# Fermi contact spin–spin coupling and the Pople–Santry formula

## Premises and conventions

I want the part of the electronic energy that is bilinear in the magnetic moments of two different nuclei $K$ and $L$ and is transmitted by the electron spins. I use SI units, measure spins in units of $\hbar$, and write $a,b,c,d$ for Cartesian indices. My starting premises are these.

1. The nuclei are fixed at positions $\mathbf R_K$ and carry point dipoles $\mathbf m_K=\hbar\gamma_K\mathbf I_K$. Electron $j$ has the spin moment $-2\mu_B\hat{\mathbf s}_j$, so I set its $g$ factor to 2.
2. The unperturbed Hamiltonian $H_0$ is nonrelativistic, real and spin-free. Its ground state $|0\rangle$, of energy $E_0$, is a nondegenerate singlet.
3. The state space is spanned by the determinants built from a finite orthonormal set of real, Lipschitz-continuous orbitals. The orbital values at the nuclei and the principal-value integrals below then exist, and the sums over states are finite.
4. The nuclear moments enter through second order of Rayleigh–Schrödinger perturbation theory.

Treating the moments as parameters, I define the reduced coupling tensor of the pair as an energy derivative:

$$\mathcal K_{ab}=\left.\frac{\partial^2E}{\partial m_{Ka}\,\partial m_{Lb}}\right|_{\mathbf m=0}.\tag{1}$$

## The perturbation

A dipole $\mathbf m$ at the origin has the vector potential $\mathbf A=(\mu_0/4\pi)\,\nabla\times(\mathbf m/r)$. Its curl is

$$\mathbf B=\frac{\mu_0}{4\pi}\left[\nabla(\mathbf m\cdot\nabla)-\mathbf m\nabla^2\right]\frac1r .$$

As a distribution, the second derivative of $1/r$ is

$$\partial_a\partial_b\frac1r=\tau_{ab}(\mathbf r)-\frac{4\pi}{3}\delta_{ab}\,\delta(\mathbf r),\qquad \tau_{ab}=\frac{3r_ar_b-r^2\delta_{ab}}{r^5},$$

where integrals over $\tau_{ab}$ exclude a shrinking sphere about the origin. The sphere singles out no direction, so the point term is proportional to $\delta_{ab}$. Its coefficient follows from $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, because $\tau_{ab}$ is traceless. The point terms in $\mathbf B$ add up to $4\pi-4\pi/3=8\pi/3$, and I obtain

$$B_a=\frac{2\mu_0}{3}\,m_a\,\delta(\mathbf r)+\frac{\mu_0}{4\pi}\sum_b\tau_{ab}\,m_b .\tag{2}$$

Each electron spin has the energy $2\mu_B\hat{\mathbf s}_j\cdot\mathbf B(\mathbf r_j)$ in this field. To treat both terms of (2) together, I define for a real spatial function or distribution $f$

$$O_a[f]=\sum_j f(\mathbf r_j)\,\hat s_{ja},$$

and abbreviate $\delta_K=\delta(\mathbf r-\mathbf R_K)$ and $\tau^K_{ab}=\tau_{ab}(\mathbf r-\mathbf R_K)$. The perturbation is then $V=\sum_{K,a}m_{Ka}W_{Ka}$, with

$$W_{Ka}=C\,O_a[\delta_K]+C'\sum_bO_b[\tau^K_{ab}],\qquad C=\frac43\mu_0\mu_B,\quad C'=\frac{\mu_0\mu_B}{2\pi}.\tag{3}$$

The first term is the Fermi contact (FC) operator and the second is the spin-dipole (SD) operator.

## Spin selection rules

The operators $O_b$ form a vector under the total spin $\mathbf S$, that is, $[S_a,O_b]=i\sum_c\epsilon_{abc}O_c$. Since $S_a|0\rangle=0$,

$$S_a\,O_b|0\rangle=i\sum_c\epsilon_{abc}\,O_c|0\rangle .$$

Applying $S_a$ again and summing over $a$ gives $\mathbf S^2O_b|0\rangle=2\,O_b|0\rangle$. Thus $V|0\rangle$ is a pure triplet, and the first-order energy $\langle0|V|0\rangle$ vanishes.

The operators that couple the nuclear moments to the orbital motion are spin-free and take a singlet into singlets. They therefore have no second-order cross term with $V$. Their contribution and the direct dipolar interaction of the nuclei add separately to the coupling, and I leave both out of $\mathcal K$ from here on.

For each triplet level $T$ of $H_0$, I choose Cartesian components $|T,b\rangle$ obeying $S_a|T,b\rangle=i\sum_c\epsilon_{abc}|T,c\rangle$. The component $|T,z\rangle$ is the state with $M_S=0$. In $\langle T,c|S_aO_b|0\rangle$ I can let $S_a$ act to the left or to the right. Equating the two results shows that the $3\times3$ matrix $\langle T,c|O_b|0\rangle$ commutes with all three spin-1 matrices. These are irreducible, so Schur's lemma makes it a multiple of the unit matrix:

$$\langle T,c|O_b[f]|0\rangle=\delta_{cb}\,o_T[f],\qquad o_T[f]=\langle T,z|O_z[f]|0\rangle .\tag{4}$$

Because $H_0$ and $O_z$ are real, I can choose $|0\rangle$ and $|T,z\rangle$ real, which makes $o_T[f]$ real.

## The second-order tensor

The second-order energy is

$$E^{(2)}=-\sum_{T,c}\frac{|\langle T,c|V|0\rangle|^2}{E_T-E_0}.$$

The product $m_{Ka}m_{Lb}$ occurs twice in the squared modulus, with complex conjugate coefficients. Definition (1) therefore gives

$$\mathcal K_{ab}=-2\,\mathrm{Re}\sum_{T,c}\frac{\langle0|W_{Ka}|T,c\rangle\langle T,c|W_{Lb}|0\rangle}{E_T-E_0}.$$

I introduce the symmetric bilinear form

$$\mathcal R[f,g]=-2\sum_T\frac{o_T[f]\,o_T[g]}{E_T-E_0},$$

insert (3), and use (4) to carry out the sum over $c$. The result is

$$\mathcal K_{ab}=C^2\,\mathcal R[\delta_K,\delta_L]\,\delta_{ab}+CC'\left(\mathcal R[\delta_K,\tau^L_{ab}]+\mathcal R[\tau^K_{ab},\delta_L]\right)+C'^2\sum_c\mathcal R[\tau^K_{ac},\tau^L_{bc}].\tag{5}$$

**The FC–FC term is isotropic.** It is $\mathcal K_{\rm FC}\,\delta_{ab}$ whatever the nuclear geometry, with

$$\mathcal K_{\rm FC}=-2C^2\sum_T\frac{\langle0|\sum_j\delta(\mathbf r_j-\mathbf R_K)\hat s_{jz}|T,z\rangle\,\langle T,z|\sum_j\delta(\mathbf r_j-\mathbf R_L)\hat s_{jz}|0\rangle}{E_T-E_0}.\tag{6}$$

Each triplet is counted once, through its $M_S=0$ component. In atomic units $\mu_0=4\pi\alpha^2$ and $\mu_B=1/2$, where $\alpha$ is the fine-structure constant. Then $C=8\pi\alpha^2/3$, and the prefactor of (6) is $-2(8\pi\alpha^2/3)^2$.

**The FC–SD cross term is symmetric and traceless.** The symmetry follows from $\tau_{ab}=\tau_{ba}$. For the trace I use linearity:

$$\sum_a\mathcal R[\delta_K,\tau^L_{aa}]=\mathcal R\Big[\delta_K,\sum_a\tau^L_{aa}\Big]=0,$$

and likewise with $K$ and $L$ interchanged. The SD–SD term is quadratic in $\tau$, so this argument does not remove its trace.

## From the reduced coupling to J

I now average over uniformly distributed molecular orientations, holding the nuclear moments fixed in the laboratory. For a rotation matrix $Q$ the average is $\overline{Q_{ac}Q_{bd}}=\delta_{ab}\delta_{cd}/3$. The bilinear energy becomes $\mathcal K_{\rm iso}\,\mathbf m_K\cdot\mathbf m_L$, with $\mathcal K_{\rm iso}=\frac13\sum_a\mathcal K_{aa}$. The cross term drops out, and $\mathcal K_{\rm iso}$ is the sum of $\mathcal K_{\rm FC}$ and one third of the SD–SD trace.

Spin operators of different nuclei commute, so I can restore $\mathbf m_K=\hbar\gamma_K\mathbf I_K$ without any question of ordering. I define the coupling constant $J$, a frequency, by the spin Hamiltonian $2\pi\hbar J\,\mathbf I_K\cdot\mathbf I_L$. Comparison gives $2\pi\hbar J=\hbar^2\gamma_K\gamma_L\mathcal K_{\rm iso}$, or

$$J=\frac{\hbar\gamma_K\gamma_L}{2\pi}\,\mathcal K_{\rm iso}.\tag{7}$$

The contact part $J_{\rm FC}$ is (7) with $\mathcal K_{\rm FC}$ in place of $\mathcal K_{\rm iso}$. With these signs, a positive reduced coupling lowers the energy of antiparallel nuclear moments.

## Independent electrons in a valence basis

To evaluate (6), I add two premises.

5. $H_0$ is a sum of one-electron operators $h$, with real orbitals $\varphi_p$ and energies $\varepsilon_p$. In $|0\rangle$ the orbitals $i$ are doubly occupied and the orbitals $v$ are empty, with $\varepsilon_v>\varepsilon_i$.
6. The orbitals are expanded as $\varphi_p=\sum_\mu U_{\mu p}\chi_\mu$ in an orthonormal valence basis, so $U$ is an orthogonal matrix. One basis function, the valence $s$ orbital $s_K$, has the amplitude $s_K(0)$ at nucleus $K$, and all others vanish there. The same holds for $L$.

In second quantization,

$$O_z[f]=\frac12\sum_{p,q}f_{pq}\left(\hat c^\dagger_{p\uparrow}\hat c_{q\uparrow}-\hat c^\dagger_{p\downarrow}\hat c_{q\downarrow}\right),\qquad f_{pq}=\langle\varphi_p|f|\varphi_q\rangle .$$

When this acts on the closed shell, the terms with $p=q$ cancel between the two spins. A term with $p\ne q$ vanishes unless $q$ is occupied and $p$ is empty. What remains is

$$O_z[f]|0\rangle=\frac1{\sqrt2}\sum_{i,v}f_{vi}\,|iv\rangle,\qquad |iv\rangle=\frac1{\sqrt2}\left(\hat c^\dagger_{v\uparrow}\hat c_{i\uparrow}-\hat c^\dagger_{v\downarrow}\hat c_{i\downarrow}\right)|0\rangle .$$

Each $|iv\rangle$ is a normalized $M_S=0$ triplet with excitation energy $\varepsilon_v-\varepsilon_i$. Its contact amplitude is $o_{iv}[\delta_K]=\varphi_i(\mathbf R_K)\varphi_v(\mathbf R_K)/\sqrt2$. By premise 6, $\varphi_p(\mathbf R_K)=U_{Kp}\,s_K(0)$, where a matrix index $K$ denotes the orbital $s_K$. The two factors $1/\sqrt2$ cancel the 2 in (6), leaving

$$\mathcal K_{\rm FC}=-C^2s_K(0)^2s_L(0)^2\sum_{i,v}\frac{U_{Ki}U_{Kv}U_{Li}U_{Lv}}{\varepsilon_v-\varepsilon_i}.\tag{8}$$

The sum in (8) is itself a response property. To see this, I define the charge and bond-order matrix $P_{\mu\nu}=2\sum_iU_{\mu i}U_{\nu i}$ and shift the diagonal element $h_{LL}$ by $\lambda$. Mixing among the occupied orbitals leaves $P$ unchanged. Mixing with the empty orbitals gives, to first order,

$$\delta U_{Ki}=-\lambda\sum_v\frac{U_{Kv}U_{Lv}U_{Li}}{\varepsilon_v-\varepsilon_i}.$$

Since $\delta P_{KK}=4\sum_iU_{Ki}\,\delta U_{Ki}$, the mutual polarizability of the two $s$ orbitals is

$$\Pi_{KL}\equiv\frac{\partial P_{KK}}{\partial h_{LL}}=-4\sum_{i,v}\frac{U_{Ki}U_{Kv}U_{Li}U_{Lv}}{\varepsilon_v-\varepsilon_i}.\tag{9}$$

I substitute (9) into (8) and use $C^2/4=\frac49\mu_0^2\mu_B^2$. This gives the **Pople–Santry formula**, valid under premises 1–6:

$$\boxed{\mathcal K_{\rm FC}=\frac49\,\mu_0^2\mu_B^2\,s_K(0)^2s_L(0)^2\,\Pi_{KL}}\tag{10}$$

## Closure

My last premise concerns the denominators.

7. All triplets that contribute to (6) are assigned one excitation energy $\Delta E>0$.

The state $O_z[f]|0\rangle$ lies wholly in the span of the $|T,z\rangle$. The sum over these states in (6) then acts as the identity, and

$$\mathcal K_{\rm FC}=-\frac{2C^2}{\Delta E}\,\langle0|O_z[\delta_K]\,O_z[\delta_L]|0\rangle .$$

Premise 6 gives $O_z[\delta_K]=s_K(0)^2S_{Kz}$, where $S_{Kz}=(n_{K\uparrow}-n_{K\downarrow})/2$ and $n_{K\sigma}$ is the occupation of $s_K$ with spin $\sigma$. For a single determinant and $K\ne L$, Wick's theorem gives

$$\langle n_{K\sigma}n_{L\sigma'}\rangle=\tfrac14P_{KK}P_{LL}-\tfrac14P_{KL}^2\,\delta_{\sigma\sigma'} .$$

The first term cancels in the spin correlation, and the second contributes once for each spin. Hence $\langle S_{Kz}S_{Lz}\rangle=-P_{KL}^2/8$. Writing $P_{KL}=P_{s_Ks_L}$ for the bond order between the two $s$ orbitals, I arrive at the **closure form**, valid under premises 1–7:

$$\boxed{\mathcal K_{\rm FC}=\frac49\,\mu_0^2\mu_B^2\,s_K(0)^2s_L(0)^2\,\frac{P_{s_Ks_L}^2}{\Delta E}}\tag{11}$$

I can reach the same result from (9). The sum over occupied orbitals is $\sum_iU_{Ki}U_{Li}=P_{KL}/2$. Orthogonality of $U$ makes the sum over empty orbitals $\sum_vU_{Kv}U_{Lv}=-P_{KL}/2$. With a common denominator, $\Pi_{KL}=P_{KL}^2/\Delta E$, and (10) turns into (11).

Expression (11) cannot be negative, whereas (10) can. To show this, I take four electrons in a chain of four orbitals with zero diagonal elements and nearest-neighbour elements $-t$, where $t>0$. Then $U_{\mu p}=\sqrt{2/5}\,\sin(\mu p\pi/5)$ and $\varepsilon_p=-2t\cos(p\pi/5)$. The products $U_{1p}U_{3p}$ are $(1,-1,-1,1)/\sqrt{20}$, so $P_{13}=0$, while

$$\Pi_{13}=-\frac1{5t}\left(\frac1{\sqrt5+1}+\frac1{\sqrt5-1}-\frac2{\sqrt5}\right)=-\frac1{10\sqrt5\,t}.$$

The negative coupling comes from the differences between the denominators, which premise 7 removes.

## Illustration: a two-orbital model of HD

I model HD by two electrons in two orthonormal $s$ orbitals, with $h_{KK}=h_{LL}=0$ and $h_{KL}=-t$. The occupied and empty orbitals are $(s_K\pm s_L)/\sqrt2$, with energies $\mp t$. There is a single triplet, at $\Delta E=2t$, so premise 7 is satisfied. Here $P_{KL}=1$ and $\Pi_{KL}=1/\Delta E$, and (10) and (11) coincide.

This model lets me check the sign and the factor without perturbation theory. With both nuclear moments along $z$, the contact term shifts the energy of $s_K$ by $\pm x_K$ for the two spin directions, where $x_K=\frac12Cs_K(0)^2m_K$. The lower eigenvalue for each spin is $\pm(x_K+x_L)/2-\sqrt{t^2+(x_K-x_L)^2/4}$. For small moments the ground state has one electron in each of these two levels, so

$$E=-2\sqrt{t^2+\tfrac14(x_K-x_L)^2}=-2t-\frac{(x_K-x_L)^2}{4t}+\dots$$

The bilinear term is $x_Kx_L/\Delta E$. By (1) it gives $\mathcal K_{\rm FC}=C^2s_K(0)^2s_L(0)^2/(4\Delta E)$, which is (11) with $P_{KL}=1$.

For the numbers I give both orbitals the amplitude of a normalized $1s$ function proportional to $e^{-\zeta r/a_0}$, so that $s(0)^2=\zeta^3/(\pi a_0^3)$, with $a_0$ the Bohr radius. I write $\gamma_K=g_K\mu_N/\hbar$, with $\mu_N$ the nuclear magneton. The assumed parameters of the model are an exponent $\zeta$ = 1, an excitation energy $\Delta E$ = 10 eV, and rounded nuclear factors $g_{\rm H}$ = 5.6 and $g_{\rm D}$ = 0.86. Equations (11) and (7) then give:

| Quantity | Model value |
|---|---|
| Contact density $s(0)^2$ | 2.15 × 10³⁰ m⁻³ |
| Contact field $\frac23\mu_0\mu_Bs(0)^2$ | 16.7 T |
| Reduced coupling $\mathcal K_{\rm FC}$ | 1.74 × 10²⁰ T² J⁻¹ |
| Coupling constant $J_{\rm FC}$ | 32.2 Hz |

The model's coupling is positive, so it favours antiparallel nuclear spins. I take 43 Hz as a given target for $J({\rm HD})$, and the model value is 0.75 times this target.

At fixed nuclear factors, $J_{\rm FC}$ is proportional to $\zeta^6/\Delta E$. The model therefore meets the target with $\Delta E$ = 7.50 eV at the assumed exponent, or with $\zeta$ = 1.05 at the assumed excitation energy. A coupling of 43 Hz fixes the combination $\zeta^6/\Delta E$ of this model and leaves the contact density and the triplet energy separately undetermined.

Each of the two curves crosses the target of 43 Hz once: at $\Delta E$ = 7.50 eV for $\zeta$ = 1, and at 10 eV for $\zeta$ = 1.05. They show $J_{\rm FC}$ from (11) and (7) against $\Delta E$, with $g_{\rm H}$ = 5.6 and $g_{\rm D}$ = 0.86 held fixed. Because $\zeta$ enters to the sixth power, this small change in the exponent offsets a much larger relative change in the excitation energy.

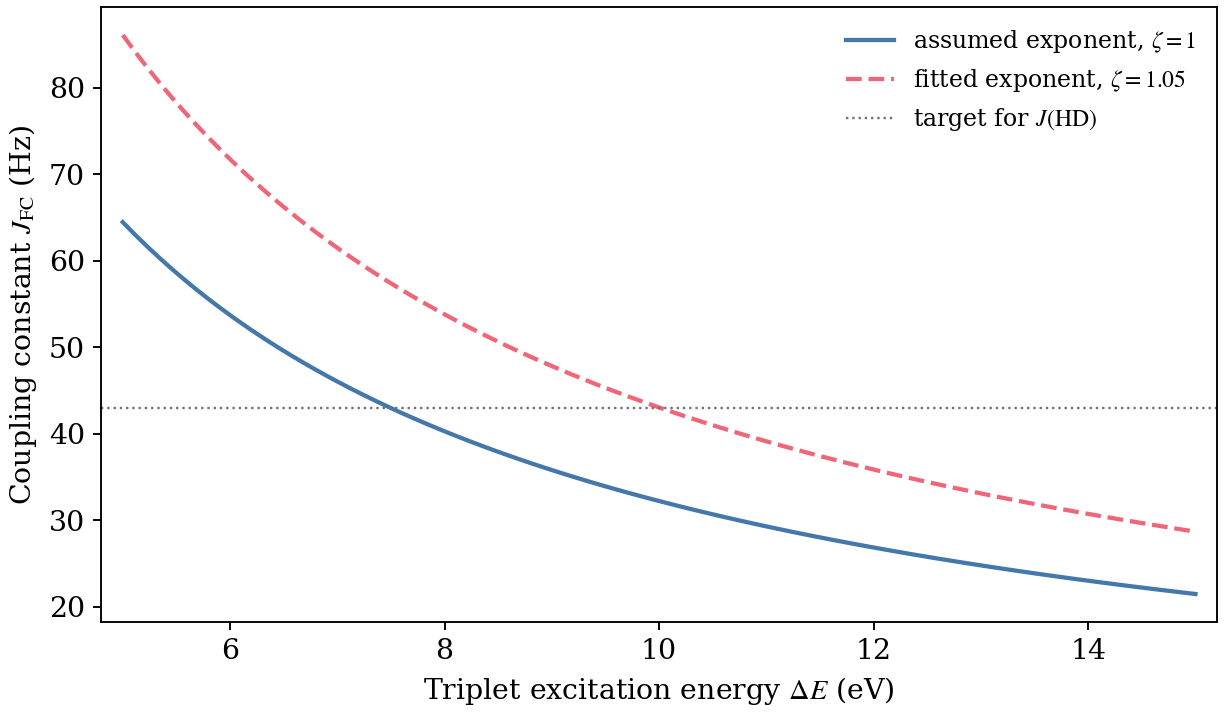

